# Appendix: Response of the switching point of a shunted pnpn path

## A.1 Model and question

In n-well CMOS the p⁺ source, the n-well, the p-substrate and the n⁺ source form a pnpn path from supply to ground. We represent it by a pnp and an npn transistor that share the well–substrate junction as their collector junction. The well resistance $R_w$ shunts the pnp emitter junction, and the substrate resistance $R_s$ shunts the npn emitter junction. The index $j=p,n$ labels the transistors, with $R_p\equiv R_w$ and $R_n\equiv R_s$. The premises are:

- The state is steady and isothermal, the terminal current $I$ is imposed, and there is no series resistance.
- An emitter at forward voltage $V_j$ carries $I_{Ej}=I_0\exp(V_j/V_T)\gg I_0$, where $V_T=kT/q$ is the thermal voltage. Its differential resistance is $r_{ej}=kT/(qI_{Ej})$.
- The collector currents are $\alpha_jI_{Ej}$ with constant $0<\alpha_j<1$, so the $\alpha_j$ are also the small-signal gains.
- The central junction, at reverse voltage $V_J$, carries an additional leakage $I_J(V_J)$, with $I_J(0)=0$ and slope $g_J>0$.

The reference state has $\alpha_p=$ 0.98, $\alpha_n=$ 0.4 and $T=$ 300 K. We assume $R_w=$ 2000 Ω, $R_s=$ 500 Ω and $I_0=$ 10⁻¹⁶ A. We also assume $I_0\propto\exp(-E_a/kT)$ with $E_a=$ 1.2 eV, and gains and resistances independent of temperature. All numerical results belong to this model.

**Question.** The switching current $I_{sw}$ is the current at which $V_J$ peaks. In which direction, and by how much, does it move when

- (a) $R_s$ is halved;
- (b) $R_w$ is halved;
- (c) $R_w$ is divided by ten;
- (d) $\alpha_n$ is halved;
- (e) $\alpha_p$ is lowered to 0.90;
- (f) the temperature is raised to 360 K?

How far from $I_{sw}$ does the terminal voltage peak?

## A.2 The switching condition

The whole current passes through each shunted emitter junction and through the central junction:

$$I=I_{Ej}+\frac{V_j}{R_j},\qquad I=\alpha_pI_{Ep}+\alpha_nI_{En}+I_J. \tag{1}$$

Since $dV_j=r_{ej}\,dI_{Ej}$, an emitter takes the following fraction of a current increment:

$$f_j=\frac{dI_{Ej}}{dI}=\frac{R_j}{R_j+r_{ej}}=\frac{x_j}{1+x_j},\qquad x_j=\frac{R_jI_{Ej}}{V_T}. \tag{2}$$

Differentiating the second relation in (1) gives $g_J\,dV_J/dI=1-S$, with $S=\alpha_pf_p+\alpha_nf_n$. The junction voltage therefore turns over when

$$S=\alpha_n\frac{R_s}{R_s+r_{en}}+\alpha_p\frac{R_w}{R_w+r_{ep}}=1. \tag{3}$$

Each $f_j$ increases with $I$ and tends to 1. Starting from a blocking state with $S<1$, the path thus meets (3) once if $a\equiv\alpha_p+\alpha_n-1>0$, and has no switching point otherwise. At the reference $\alpha_p$, switching disappears for $\alpha_n\le$ 0.020. For a symmetric pair with gain $\alpha>1/2$ and shunt $R$, (3) gives $r_e=R(2\alpha-1)$, or

$$I_E=\frac{kT}{qR(2\alpha-1)}.$$

The terminal voltage $V=V_p+V_n+V_J$ has the slope

$$\frac{dV}{dI}=\frac{1-S}{g_J}+\sum_jR_j(1-f_j). \tag{4}$$

It turns over at $S=1+g_J\sum_jR_j(1-f_j)$, which lies above $I_{sw}$ and reduces to (3) as $g_J\to0$.

## A.3 Prediction by reasoning

**Signs.** Because $S$ increases with $I$, a change that lowers $S$ at fixed current raises $I_{sw}$. Lowering a gain lowers $S$ directly. Lowering a shunt resistance draws current away from its emitter, so $x_j$ and $f_j$ fall. Changes (a) to (e) therefore all raise $I_{sw}$.

**Sizes.** In terms of $x_j$, the first relation in (1) reads

$$I=\Phi_j(x_j)\equiv\frac{V_T}{R_j}\left[x_j+\ln\frac{x_jV_T}{R_jI_0}\right], \tag{5}$$

an increasing function. As both $f_j$ are below 1, condition (3) requires $x_p>x_p^0=(1-\alpha_n)/a$ and $x_n>x_n^0=(1-\alpha_p)/a$. Hence

$$I_{sw}>I_L=\max\left[\Phi_p(x_p^0),\ \Phi_n(x_n^0)\right]. \tag{6}$$

In the reference state the pnp bound is 0.357 mA and the npn bound is 1.25 mA, so the npn side sets $I_L$. There $x_n^0=$ 0.0526 is small beside the logarithm, 24.0. The bound is thus nearly $V_n/R_s$, with $V_n=$ 621 mV. Taking $I_L$ as a guide gives these predictions.

- **(a)** The prefactor $1/R_s$ doubles while $V_n$ changes logarithmically, so $I_{sw}$ should about double.
- **(b)** The pnp bound rises to 0.732 mA, still below the npn bound. Since $I_L$ is unchanged, the rise should be small.
- **(c)** The pnp bound reaches 3.87 mA and overtakes the npn bound, so $I_{sw}$ should about triple.
- **(d), (e)** The threshold $x_n^0$ grows to 0.111 and 0.333, respectively. This adds 19.3 mV and 47.7 mV to $V_n$, less than a tenth of its value in both cases.
- **(f)** Heating raises both $V_T$ and $I_0$, which act in opposite directions. At fixed $x_n$, $dV_n/d\ln T=V_n+V_T-E_a/q$, which equals −553 mV. The negative sign predicts a fall of $I_{sw}$.

## A.4 Calculation

**Small changes.** Put $m_j=IR_j/V_T$. The differential of (5) is

$$(1+x_j)\,d\ln x_j=m_j\,d\ln I+(m_j+1)\,d\ln\frac{R_j}{V_T}+d\ln I_0 .$$

Along the switching condition $dS=\sum_j(f_j\,d\alpha_j+\alpha_j\,df_j)=0$, where $df_j=x_j(1+x_j)^{-2}\,d\ln x_j$. Define

$$w_j=\frac{\alpha_jx_j}{(1+x_j)^3},\qquad D=w_pm_p+w_nm_n .$$

The sensitivity $\eta_\lambda=\partial\ln I_{sw}/\partial\ln\lambda$ to a parameter $\lambda$ is then

$$\eta_{R_j}=-\frac{w_j(m_j+1)}{D},\qquad \eta_{\alpha_j}=-\frac{\alpha_jf_j}{D},\qquad \eta_T=\frac1D\sum_jw_j\left(m_j+1-\frac{E_a}{kT}\right). \tag{7}$$

The first two are negative, as argued above. Holding $\eta_\lambda$ constant over a change $\lambda\to\lambda'$ gives the power-law estimate $(\lambda'/\lambda)^{\eta_\lambda}$ for the ratio of switching currents.

**Finite changes.** Clearing the denominators in (3) gives

$$(x_p-x_p^0)(x_n-x_n^0)=\frac{\alpha_p\alpha_n}{a^2}. \tag{8}$$

Together with $\Phi_p(x_p)=\Phi_n(x_n)$, this fixes both $x_j$ and hence $I_{sw}$. The reference solution is $x_p=$ 68.9 and $x_n=$ 0.0929. The pnp contributes 0.966 to $S$ and the npn 0.034. The weights are $w_p=$ 1.98 × 10⁻⁴ and $w_n=$ 0.0285, and $D=$ 0.722.

The table lists $\eta_\lambda$ at the reference state and the solution for each change. Ratios are taken to the reference $I_{sw}$.

| Change | $\eta_\lambda$ | $I_L$ (mA) | $I_{sw}$ (mA) | Power-law ratio | Solved ratio |
|---|---|---|---|---|---|
| Reference | – | 1.245 | 1.276 | 1 | 1 |
| (a) $R_s/2$ | −1.01 | 2.562 | 2.591 | 2.017 | 2.030 |
| (b) $R_w/2$ | −0.0273 | 1.245 | 1.318 | 1.019 | 1.032 |
| (c) $R_w/10$ | −0.0273 | 3.868 | 3.881 | 1.065 | 3.040 |
| (d) $\alpha_n/2$ | −0.0471 | 1.287 | 1.322 | 1.033 | 1.035 |
| (e) $\alpha_p=$ 0.90 | −1.34 | 1.355 | 1.366 | 1.121 | 1.070 |
| (f) $T=$ 360 K | −0.802 | 1.025 | 1.076 | 0.864 | 0.843 |

The solutions respect the premises. Every row has $I_{Ej}\gg I_0$, so $V_j>V_T$. At $S=1$, (1) and (2) give $I_J=\sum_j\alpha_jf_j(V_j-V_T)/R_j>0$, so the central junction is reverse biased.

## A.5 Answer

All the predicted signs hold, and $I_L$ lies within a tenth of $I_{sw}$ in every row. Halving $R_s$ about doubles the switching current, whereas halving $R_w$ raises it by 3.2%. The pnp supplies most of $S$, but its fraction $f_p$ is already close to 1 and responds weakly to its shunt.

The switching current stays just above the flat npn bound at large $R_w$, then follows the pnp bound, roughly as $1/R_w$, once $R_w$ falls below the value where the two cross. The figure shows $I_{sw}$ and the two bounds in (6) against $R_w$, with $R_s=$ 500 Ω and the gains and temperature of the reference state. From right to left, the points mark the reference state and changes (b) and (c), of which only (c) lies beyond the crossing.

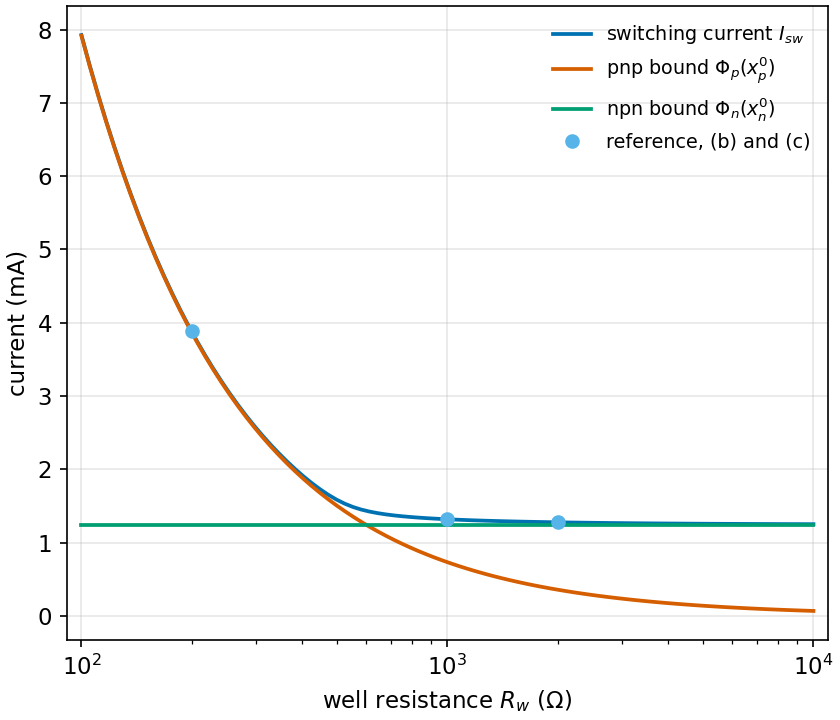

In (c) the power law underestimates the rise because control passes to the well: $\eta_{R_w}$ moves from −0.0273 to −1.03. In (e) it overestimates the rise, as $\eta_{\alpha_p}$ weakens from −1.34 to −0.574. That change multiplies the npn emitter current at switching by 4.17, yet raises $I_{sw}$ by 7.0%, because most of $I$ flows through $R_s$ at a voltage logarithmic in $I_{En}$. Heating lowers $I_{sw}$ by 16%.

The leakage does not enter (3), so it leaves $I_{sw}$ unchanged. For constant $g_J$, the zero of (4) is given by (3) with each $\alpha_j$ replaced by $(\alpha_j+g_JR_j)/[1+g_J(R_w+R_s)]$. With an assumed $1/g_J=$ 20000 Ω, the reference path reaches its largest junction voltage, 8.03 V, at $I_{sw}$. Its terminal voltage peaks at 1.310 mA, which is 2.6% above $I_{sw}$.